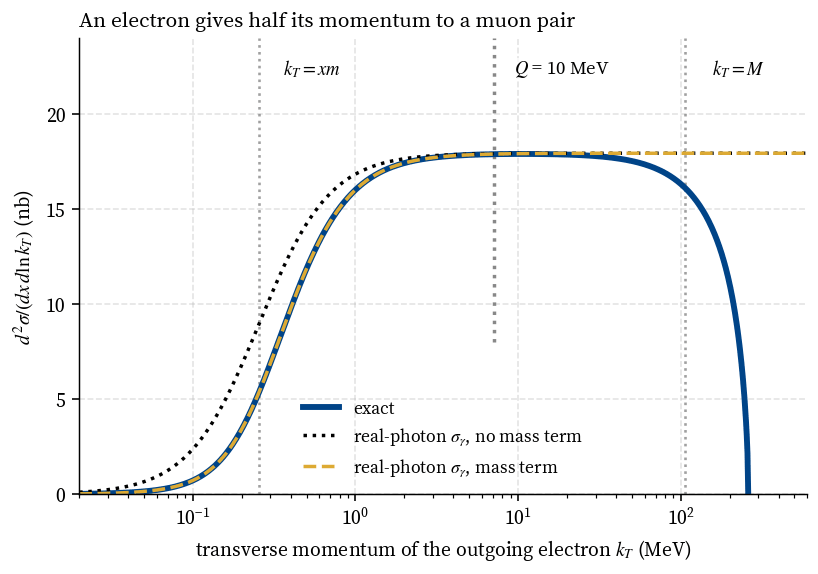

An electron flies head-on into a photon, with 600 MeV between them in their centre-of-mass frame. It sends out a photon of its own, the two photons turn into a pair of muons, and the electron leaves with half its momentum gone. (The calculation is lowest-order and counts only pairs made this way.) How far sideways was it knocked?

Start at the far left, where it flies almost straight on. Its photon carries a unit of spin along the line of flight, and an electron whose own spin stays as it was cannot supply that unit. Only the rarer spin-flipping electrons get through. The black dotted curve ignores this rule; the yellow one differs only by obeying it.

The rule has a price. Measure the drop from black to yellow at the leftmost vertical line, where the sideways momentum $k_T$ is half the electron's mass $m$ (with $c=1$). The gap between these curves has the same area as a block of that height, two units wide in $\ln k_T$: about 7 nb.

Now make the electron ten times lighter. The line slides one decade to the left, and the gap slides with it, keeping its height and width. The loss is still about 7 nb. The electron's mass decides where the pairs go missing, but hardly how many.